Dirac states on graphitic cones: from the cut to the nanohorn tip

Eight problems lead from the geometry of a graphene cone to the local density of states (LDOS) at a nanohorn tip with five pentagons.

CONVENTIONS AND PREMISES

• n sectors of angle π/3 are cut from a flat honeycomb sheet around a hexagon centre, with n = 0 to 5, and the edges are joined. The fraction of the full angle that remains is α = 1 − n/6.
• r is the distance from the apex along the surface. θ is the polar angle on the unfolded sheet and runs from 0 to 2πα.
• The electrons obey the massless Dirac equation with velocity v. Energy E is counted from the Dirac point, and k = |E|/(ħv).
• There is one orbital per atom, unchanged by rotations about the surface normal. Curvature enters through the joining of the edges alone.
• The cone is infinitely long and carries no potential.
• The LDOS ρ is counted per area, per energy and per spin projection, with both valleys included.

PROBLEM 1. The apex angle

Find the full apex angle of the cone.

Solution. A circle at distance r from the apex has length 2παr on the unfolded sheet. In space the same circle has radius r sin(apex/2), hence length 2πr sin(apex/2). Equating the two gives

  sin(apex/2) = 1 − n/6.

For n = 5 the sine is 1/6 and the apex angle is 19.2°.

PROBLEM 2. What a rotation by π/3 does to the Dirac states

Let σx, σy, σz act on the two sublattice components. The basis in the second valley is chosen so that both valleys have the Hamiltonian

  H = −iħv(σx ∂x + σy ∂y).

Find how the four-component envelope F changes under a lattice rotation by π/3 about a hexagon centre.

Solution. The rotated envelope is U F(r, θ − π/3). To preserve H, the matrix U must contain the spinor rotation exp(−iπσz/6). The remaining factor T commutes with σx and σy, so it acts on the valley index alone:

  U = exp(−iπσz/6) T.

The eigenvalues of T follow from the six atoms of the central hexagon. At either Dirac point, the three atoms of one sublattice carry the phases 1, ω, ω² in one or the other sense of rotation, with ω = exp(2πi/3). These phases add up to zero. The four Dirac-point states therefore span all functions on the ring whose sum vanishes on each sublattice.

The rotation has eigenvalues exp(iqπ/3) on the ring. The values q = 0 and q = 3 belong to functions that are constant on each sublattice, and these are excluded. What remains is exp(±iπ/3) and exp(±2πi/3).

Each eigenvalue t of T must supply two of these four, t exp(−iπ/6) and t exp(iπ/6), which lie an angle π/3 apart. The possible pairs are (π/3, 2π/3) and (−π/3, −2π/3). Their midpoints give

  t = exp(isπ/2) = ±i, with s = ±1.

The rotation exchanges the two valleys, so the eigenstates of T are mixtures of both.

PROBLEM 3. Joining the edges

Find the allowed angular dependence on the cone.

Solution. Going once around the apex advances θ by 2πα = (6 − n)π/3. The state found there must be the state at θ, rotated by that angle. Since U⁶ = 1,

  F(r, θ + 2πα) = U^(6−n) F(r, θ) = U^(−n) F(r, θ).

Now pass to a frame that turns with θ by writing F = exp(−iθσz/2) G. Over one circuit the frame contributes exp(−iπασz) = −exp(inπσz/6). The factor exp(inπσz/6) also appears in U^(−n) and cancels, which leaves

  G(r, θ + 2πα) = −T^(−n) G(r, θ).

With G proportional to exp(iλθ) and T replaced by its eigenvalue, this reads exp(2πiαλ) = −exp(−isnπ/2). The solutions are

  λ = (j − sn/4)/(1 − n/6), with j half-integer and s = ±1.

The shift sn/4 acts like a magnetic flux of n/4 flux quanta through the apex, with opposite signs for the two eigenstates of T.

PROBLEM 4. Radial solutions and Bessel orders

Solve the radial equation for given λ, and decide which solutions are admitted at the apex.

Solution. In the turning frame the Hamiltonian becomes

  H = −iħv[σx(∂r + 1/(2r)) + σy (1/r)∂θ].

Insert G = exp(iλθ)(u, iw) with E > 0:

  w′ + (λ + 1/2)w/r = ku,
  −u′ + (λ − 1/2)u/r = kw.

The recurrence relations of the Bessel functions give two solutions:

  (a) u = J_(λ−1/2)(kr), w = J_(λ+1/2)(kr)
  (b) u = J_(1/2−λ)(kr), w = −J_(−λ−1/2)(kr)

The orders in (a) are thus (j − sn/4)/(1 − n/6) ∓ 1/2. For E < 0 the sign of w changes and the densities stay the same.

Define ν = |λ| − 1/2, which is at least −1/2. For λ ≥ 0, solution (a) has the orders ν and ν + 1. For λ < 0, solution (b) has these orders, with the two components exchanged. The other solution grows as r^(−ν−1) towards the apex. At integer ν it contains Neumann functions in place of the coinciding Bessel functions, with the same growth.

A component r^μ is square-integrable at the apex if μ > −1. The pair (ν, ν + 1) meets this condition for every λ. The other solution meets it if ν < 0, that is, if |λ| < 1/2. Two cases follow:

• |λ| ≥ 1/2: normalisation selects the pair (ν, ν + 1).
• |λ| < 1/2: both solutions can be normalised, and a boundary condition at the apex has to be chosen. The premise here is the least singular choice, again (ν, ν + 1).

At λ = 0 the two solutions are equally singular. A real mixture with angle δ has the density

  (cos δ J_(−1/2) + sin δ J_(1/2))² + (cos δ J_(1/2) − sin δ J_(−1/2))² = 2/(πkr),

so the choice of δ does not affect the LDOS.

PROBLEM 5. The LDOS near the apex

Find the LDOS of one channel λ, and from it the power law for kr → 0.

Solution. Close the cone temporarily by a wall at r = L, which fixes the ratio w/u there. At large kr the two components approach

  √(2/(πkr)) (cos χ, sin χ), with χ = kr − νπ/2 − π/4.

Successive levels therefore differ by Δk = π/L. The density tends to 2/(πkr), so for large L an amplitude N gives the norm

  N² · 2πα · 2L/(πk) = 4αLN²/k.

Setting it to 1 yields N² = k/(4αL). Dividing the density by the level spacing ħvπ/L removes L:

  ρ_λ = k/(4παħv) · [J_ν(kr)² + J_(ν+1)(kr)²].

The flat sheet serves as a check. For α = 1 the brackets of one valley add up to 2, because the sum of J_m² over all integers m is 1. Two valleys give

  ρ₀ = k/(πħv) = |E|/(πħ²v²).

For small kr the channels with the lowest ν dominate, with J_ν(x) → (x/2)^ν/Γ(ν + 1). If g channels share this ν, then

  ρ/ρ₀ → (g/(4α)) (kr/2)^(2ν)/Γ(ν + 1)².

Since ρ₀ is proportional to |E|, the apex law is

  ρ ∝ |E|^(1+2ν) r^(2ν).

Inserting the smallest |λ| from Problem 3 gives:

  n | apex angle | smallest |λ| | ν | g | exponent of |E|
  0 | flat | 1/2 | 0 | 4 | 1
  1 | 112.9° | 3/10 | −1/5 | 2 | 3/5
  2 | 83.6° | 0 | −1/2 | 2 | 0
  3 | 60.0° | 1/2 | 0 | 2 | 1
  4 | 38.9° | 3/2 | 1 | 4 | 3
  5 | 19.2° | 3/2 | 1 | 2 | 3

For n = 1 and n = 2 the ratio ρ/ρ₀ diverges at the apex. For n = 4 and n = 5 it vanishes there as r². A sharper cone thus does not imply a larger LDOS at low energy: the flux shift and the factor 1/α act together.

PROBLEM 6. Pentagons that sit apart

The table assumes one disclination at one point. A tip can instead hold n separate pentagons, each made by removing one sector around its own hexagon centre. Find what a path around the whole group sees.

Solution. The path collects n lattice rotations by π/3 about different hexagon centres. Their product is a symmetry of the honeycomb that turns it by nπ/3.

For n = 5 the inverse of this product, up to a full turn, is a rotation by π/3. The honeycomb has sixfold symmetry about hexagon centres and about no other points. The product is therefore a rotation about some hexagon centre, and outside the group the sheet is joined exactly as on the ideal n = 5 cone. The allowed λ are the same for every arrangement of the five pentagons.

For n = 2 the arrangement matters. Let R be the lattice vector between the two centres and φ = K·R, where K is the wave vector of the Dirac point. A translation by R multiplies the valley components by opposite phases, D = diag(exp(iφ), exp(−iφ)). Because T exchanges the valleys and T² = −1, the combined valley matrix is

  D T D⁻¹ T = −diag(exp(2iφ), exp(−2iφ)).

The phase φ is a multiple of 2π/3. If it is a multiple of 2π, the matrix is −1, as for the single apex. If φ = 2π/3, the joining condition becomes exp(2πiαλ) = exp(∓4πi/3). The smallest |αλ| is then 1/3, so that |λ| = 1/2 and ν = 0. The exponent of |E| is 1 instead of 0. The entry for n = 2 in the table thus belongs to a single apex or to an arrangement with the same phase.

PROBLEM 7. The LDOS of the five-pentagon cone in closed form

Sum all channels for n = 5, with the group of pentagons shrunk to a point.

Solution. With α = 1/6 the allowed values are λ = 6(j − 5s/4). For s = 1 they are …, −9/2, 3/2, 15/2, …, and for s = −1 they have the opposite signs. Each s therefore supplies |λ| = 3/2, 9/2, 15/2, … once. The pairs of Bessel orders are (1, 2), (4, 5), (7, 8) and so on: every positive integer that is not a multiple of 3.

No channel has |λ| < 1/2, so no boundary condition has to be chosen at the apex. With the prefactor 2/(4α) = 3,

  ρ/ρ₀ = 3 Σ J_m(kr)², summed over m ≥ 1 with m not a multiple of 3.

The sum follows from the addition theorem

  Σ J_m(x)² exp(imφ) = J₀(2x sin(φ/2)), summed over all integers m.

Averaging it over φ = 0, 2π/3 and −2π/3 keeps the multiples of 3 and gives [1 + 2J₀(√3 x)]/3. The remaining integers contribute 1 minus this value, and half of that belongs to positive m: [1 − J₀(√3 x)]/3. Hence

  ρ(r, E) = |E|/(πħ²v²) · [1 − J₀(√3 kr)].

For small kr the bracket becomes 3(kr)²/4, so that

  ρ → 3|E|³r²/(4πħ⁴v⁴).

This is the cubic law of the table, now with its prefactor. For kr → ∞ the Bessel function vanishes and the LDOS of the flat sheet returns.

PROBLEM 8. The nanohorn tip

A nanohorn tip closes with five pentagons. Take an assumed velocity v = 10⁶ m/s and a state at E = 100 meV. Find the LDOS at r = 3 nm from the apex, its change when the energy is doubled, and the extent of the depleted region.

Solution. Five pentagons mean n = 5, an apex angle of 19.2° and ν = 1. The tip is modelled as the point-apex cone of Problem 7.

Step 1: the scaled distance. The wave number is k = E/(ħv) = 0.152 nm⁻¹, which gives kr = 0.456.

Step 2: the LDOS. The closed form gives

  ρ/ρ₀ = 1 − J₀(√3 kr) = 0.150.

The leading term 3(kr)²/4 alone gives 0.156. With ρ₀ = 0.0735 eV⁻¹ nm⁻², the LDOS is ρ = 0.0110 eV⁻¹ nm⁻² per spin projection.

Step 3: the energy dependence. Doubling E at the same point multiplies ρ by 7.11. The cubic law would give 8, and the flat sheet gives 2.

Step 4: the depleted region. The ratio ρ/ρ₀ stays below 1 until √3 kr reaches the first zero of J₀, at 2.40. At the chosen energy this happens at

  r = 9.14 nm.

The ratio then rises to its first maximum of 1.40, at r = 14.6 nm. Both distances scale as 1/|E|.

How far from the apex does the depletion reach, and what lies beyond it? The plot shows ρ/ρ₀ against r for the cone with n = 5 and v = 10⁶ m/s, at energies of 100 meV and 200 meV. Both curves start from zero at the apex, overshoot the flat-sheet value and then oscillate about it with decreasing amplitude; at the doubled energy the first crossing lies at half the distance.

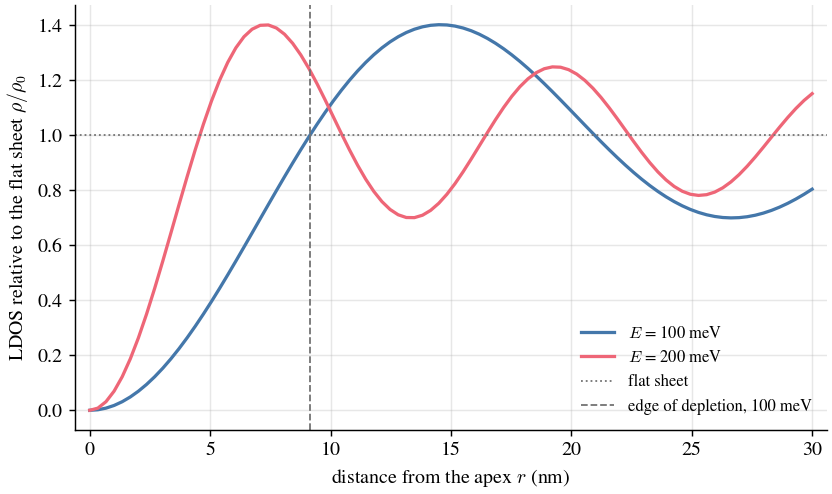

Within this model the nanohorn tip has no low-energy enhancement of the LDOS at its apex. The lowest Bessel order is 1, and the LDOS near the apex vanishes as |E|³r².